Dear colleague,

Lock $N$ identical oscillators in phase through reciprocal coupling, and each output carries $1/N$ of the phase noise of a single core, provided the offset is low enough for the relative phases to follow. The six problems below derive this, fix what "low enough" means, and apply it to a four-core SiGe oscillator at 20 GHz.

**Premises and conventions.** The cores have equal frequency $\omega_0$ and equal, fixed amplitude $A$. Their noise sources are white, independent and equally strong, and coupling leaves that strength unchanged. The coupling elements are noiseless. Radians count as dimensionless, and $\omega=2\pi f$ is the angular offset from the carrier. For a stationary quantity $y$ of zero mean,

$$S_y(\omega)=\int_{-\infty}^{\infty}\langle y(t)\,y(t+\tau)\rangle e^{-i\omega\tau}\,d\tau .$$

This is a two-sided density per hertz. A free-running phase is not stationary but its rate is, so for $\omega>0$ I define $S_\varphi=S_{\dot\varphi}/\omega^2$. The phase noise in dBc/Hz is $\mathcal L=10\log_{10}(S_\varphi\cdot 1\,\text{Hz})$.

## Problem 1. What does a coupling resistor do to the phase?

Each core is a grounded parallel tank with inductance $L_t$ and capacitance $C$. Its transistors and losses together draw a memoryless current $g(v)$. A resistor $R_c$ joins cores $i$ and $j$. Find the phase equation, averaged over a period, when the non-reactive currents change the phase little within that period.

**Solution.** Let $v_i$ be the tank voltage, $u_i=\sqrt{L_t/C}\,i_{L,i}$ the scaled inductor current, and $\omega_0=1/\sqrt{L_tC}$. With a current $I_i$ injected into the tank,

$$\dot v_i=-\omega_0u_i+\frac{I_i}{C},\qquad \dot u_i=\omega_0v_i .$$

Put $v_i=A\cos\theta_i$ and $u_i=A\sin\theta_i$. Then $\dot\theta_i=(v_i\dot u_i-u_i\dot v_i)/A^2$ gives

$$\dot\theta_i=\omega_0-\frac{\sin\theta_i}{CA}\,I_i .$$

The injected current is $I_i=-g(v_i)+(v_j-v_i)/R_c$. The product $\sin\theta_i\,g(A\cos\theta_i)$ is odd in $\theta_i$, so its average over a period vanishes. For the resistor, the average of $-\sin\theta_i(\cos\theta_j-\cos\theta_i)$ at fixed phase difference is $\tfrac12\sin(\theta_j-\theta_i)$. Hence

$$\dot\theta_i=\omega_0+\kappa\sin(\theta_j-\theta_i),\qquad \kappa=\frac{1}{2R_cC}.$$

Core $j$ obeys the same equation with $i$ and $j$ exchanged and the same $\kappa$. This is the reciprocity used below.

## Problem 2. How noisy is one core alone?

Add a noise term $\xi(t)$ with $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$ to the phase equation of an uncoupled core. Find $S_\varphi$, and express $D$ through a phase-noise reading at one offset.

**Solution.** Write $\theta=\omega_0t+\varphi$. Then $\dot\varphi=\xi$ and $S_{\dot\varphi}=2D$, so

$$S_{\text{single}}(\omega)=\frac{2D}{\omega^2}.$$

A reading $S_m$ at offset $\omega_m$ therefore fixes $D=S_m\omega_m^2/2$.

## Problem 3. What changes with two cores?

Couple two noisy cores as in Problem 1. Linearise about the in-phase state and find the phase noise of core 1.

**Solution.** For small phase differences,

$$\dot\varphi_1=\kappa(\varphi_2-\varphi_1)+\xi_1,\qquad \dot\varphi_2=\kappa(\varphi_1-\varphi_2)+\xi_2 .$$

Take $s=(\varphi_1+\varphi_2)/\sqrt2$ and $d=(\varphi_1-\varphi_2)/\sqrt2$. These obey

$$\dot s=\eta_s,\qquad \dot d=-2\kappa d+\eta_d .$$

The change of variables is orthogonal, so $\eta_s$ and $\eta_d$ are again uncorrelated white noises of density $2D$. The sum diffuses freely, while the difference is pulled back at the rate $2\kappa$. Since $\varphi_1=(s+d)/\sqrt2$,

$$S_1(\omega)=\frac{2D}{2}\left[\frac1{\omega^2}+\frac1{\omega^2+4\kappa^2}\right].$$

For $\omega\ll2\kappa$ the second term drops out against the first, and half the single-core noise remains. For $\omega\gg2\kappa$ the two terms become equal, and the full single-core noise returns.

## Problem 4. Where does the factor $1/N$ come from?

Let $N$ cores obey

$$\dot\theta_i=\omega_0+\sum_j\kappa_{ij}\sin(\theta_j-\theta_i)+\xi_i,\qquad \kappa_{ij}=\kappa_{ji}\ge0 .$$

(a) Find the noise of the mean phase. (b) Show with two cores what happens when core 1 drives core 2 but receives nothing back.

**Solution.** (a) Average the equations over $i$. The terms $\kappa_{ij}\sin(\theta_j-\theta_i)$ and $\kappa_{ji}\sin(\theta_i-\theta_j)$ cancel in pairs, without any linearisation. With $\bar\varphi=\frac1N\sum_i\theta_i-\omega_0t$,

$$\dot{\bar\varphi}=\frac1N\sum_i\xi_i,\qquad S_{\bar\varphi}(\omega)=\frac{1}{N^2}\,\frac{N\cdot2D}{\omega^2}=\frac1N\,\frac{2D}{\omega^2}.$$

Coupling exerts no net pull on the mean phase, and $N$ independent noises average down.

(b) Now $\dot\varphi_1=\xi_1$ and $\dot\varphi_2=\kappa(\varphi_1-\varphi_2)+\xi_2$. In the frequency domain the rate of core 2 is

$$i\omega\hat\varphi_2=\frac{\kappa\hat\xi_1+i\omega\,\hat\xi_2}{\kappa+i\omega}.$$

Its density is $2D(\kappa^2+\omega^2)/(\kappa^2+\omega^2)=2D$. Core 2 is locked, yet its phase noise equals that of a single core at every offset. Locking by itself does not yield the factor $1/N$.

## Problem 5. Does each output inherit the noise of the mean?

Your analyser is connected to one core, not to the mean phase. Let the reciprocal network of Problem 4 be connected, so that a path of non-zero couplings joins any two cores. Linearise about the in-phase state, find the phase noise of core $i$, and bound its departure from the $1/N$ law.

**Solution.** The linear equations are $\dot{\boldsymbol\varphi}=-\Lambda\boldsymbol\varphi+\boldsymbol\xi$, with $\Lambda_{ij}=-\kappa_{ij}$ for $i\ne j$ and $\Lambda_{ii}=\sum_{j\ne i}\kappa_{ij}$. The matrix is symmetric, and

$$\boldsymbol\varphi^{T}\Lambda\boldsymbol\varphi=\tfrac12\sum_{i,j}\kappa_{ij}(\varphi_i-\varphi_j)^2\ge0 .$$

In a connected network this form vanishes if and only if all phases are equal. So there is one zero eigenvalue, $\lambda_0=0$, with the normalised eigenvector $(1,\dots,1)/\sqrt N$. The others satisfy $0<\lambda_1\le\dots\le\lambda_{N-1}$. They are the relaxation rates of the relative phases, and the in-phase state is stable against relative displacements.

Let $e_{ki}$ be component $i$ of the orthonormal eigenvector $k$. Each mode amplitude obeys $\dot a_k=-\lambda_ka_k+\eta_k$, with uncorrelated noises of density $2D$. Once the relative modes are stationary,

$$S_i(\omega)=2D\sum_{k=0}^{N-1}\frac{e_{ki}^2}{\omega^2+\lambda_k^2}.$$

Divide by the single-core result and separate $k=0$, for which $e_{0i}^2=1/N$:

$$r_i(\omega)\equiv\frac{S_i}{S_{\text{single}}}=\frac1N+\sum_{k=1}^{N-1}e_{ki}^2\,\frac{\omega^2}{\omega^2+\lambda_k^2}.$$

The remaining weights add up to $1-1/N$, and each fraction is at most the one with $\lambda_1$. Therefore

$$0\le N r_i(\omega)-1\le (N-1)\,\frac{\omega^2}{\omega^2+\lambda_1^2}.$$

This is the result in full. Every output has $1/N$ of the single-core phase noise when

$$\omega\ll\frac{\lambda_1}{\sqrt{N-1}} .$$

The slowest relative mode sets the scale. The factor $\sqrt{N-1}$ guards against many relative modes adding their noise to a small common part.

## Problem 6. What should the four-core oscillator show?

Four SiGe cores at 20 GHz sit on a ring, each joined to its two neighbours by a resistor $R_c$. For the model I assume $R_c$ = 500 Ω, $C$ = 0.5 pF, and a single-core phase noise $S_m$ = 10⁻¹¹ Hz⁻¹ at 1 MHz offset, which is -110.0 dBc/Hz. Find the phase noise of one output at that offset, and the offset at which it exceeds the $1/4$ law by 10 %.

**Solution.** *Rates.* Problem 1 gives $\kappa$ = 2.00 × 10⁹ s⁻¹. The ring has these eigenvectors:

- $(1,1,1,1)/2$ with rate $0$
- $(1,0,-1,0)/\sqrt2$ and $(0,1,0,-1)/\sqrt2$ with rate $2\kappa$
- $(1,-1,1,-1)/2$ with rate $4\kappa$

So $\lambda_1=2\kappa=1/(R_cC)$, which corresponds to an offset $\lambda_1/2\pi$ = 637 MHz. The fastest rate obeys $4\kappa/\omega_0$ = 0.064, so the relative phases change slowly on the scale of $1/\omega_0$, as the averaging of the coupling requires.

*Size of the phase differences.* Problem 2 gives $D$ = 197 s⁻¹. A relative mode has the stationary variance $\int_0^\infty2D\,e^{-2\lambda_k t}dt=D/\lambda_k$. Projecting $\varphi_1-\varphi_2$ on the modes yields

$$\langle(\varphi_1-\varphi_2)^2\rangle=D\left(\frac{1}{2\kappa}+\frac1{4\kappa}\right)=\frac{3D}{4\kappa}.$$

The rms difference between neighbours is 0.272 mrad, which supports the linearisation of the sine.

*Noise of one output.* The squared components at core 1 are $1/4$ for rate $0$, $1/2$ in total for $2\kappa$, and $1/4$ for $4\kappa$. With $x=\omega/\lambda_1$,

$$r(x)=\frac14\left[1+\frac{2x^2}{1+x^2}+\frac{x^2}{4+x^2}\right].$$

By symmetry this holds for all four cores.

| Offset (MHz) | $r$ | Reduction (dB) |
|---|---|---|
| 1 | 0.2500 | 6.02 |
| 100 | 0.2636 | 5.79 |
| 637 | 0.5500 | 2.60 |

At 1 MHz each output should therefore read -116.02 dBc/Hz.

*Where the law bends.* Set $4r-1=\epsilon$ and $y=x^2$. Clearing the denominators gives

$$(3-\epsilon)y^2+(9-5\epsilon)y-4\epsilon=0,$$

whose positive root is

$$y=\frac{-(9-5\epsilon)+\sqrt{(9-5\epsilon)^2+16\epsilon(3-\epsilon)}}{2(3-\epsilon)}.$$

For an excess of 10 % this yields $x$ = 0.215, or an offset of 137 MHz. Since $\lambda_1=1/(R_cC)$, halving the coupling resistance doubles this offset within the same premises, while the low-offset limit $r=1/4$ stays where it is.

Both curves start close to $1/4$ and climb towards the full single-core noise, $r=1$, as the offset grows. They show $r$ for one output of the four-core ring with $C$ = 0.5 pF, at $R_c$ = 500 Ω and at 250 Ω. The smaller resistance shifts the rise to twice the offset; the vertical line marks the 10 % excess for 500 Ω.

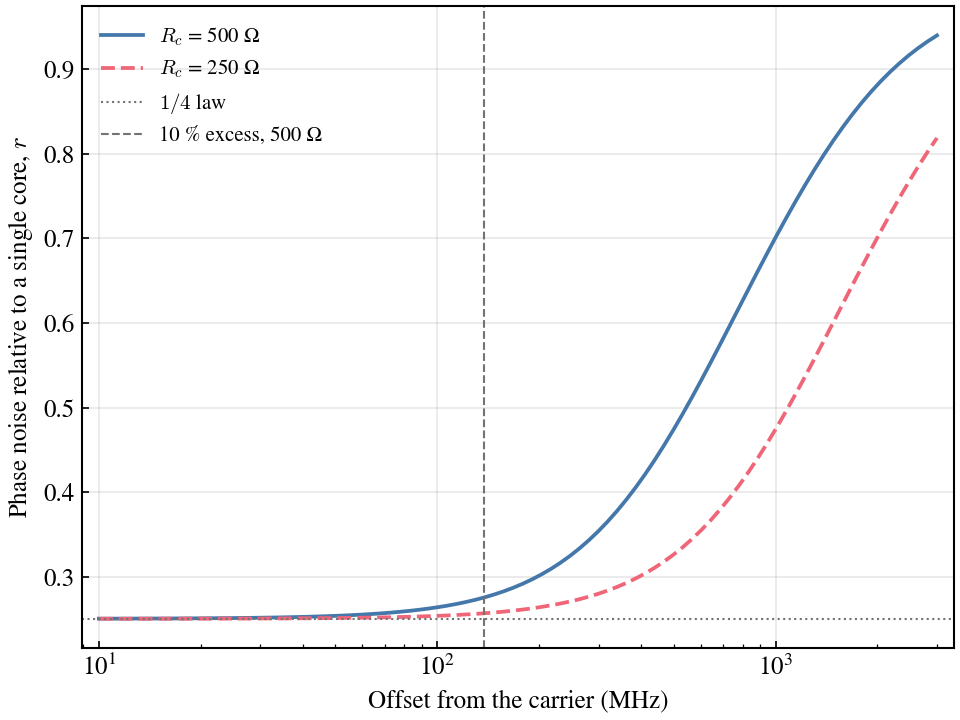

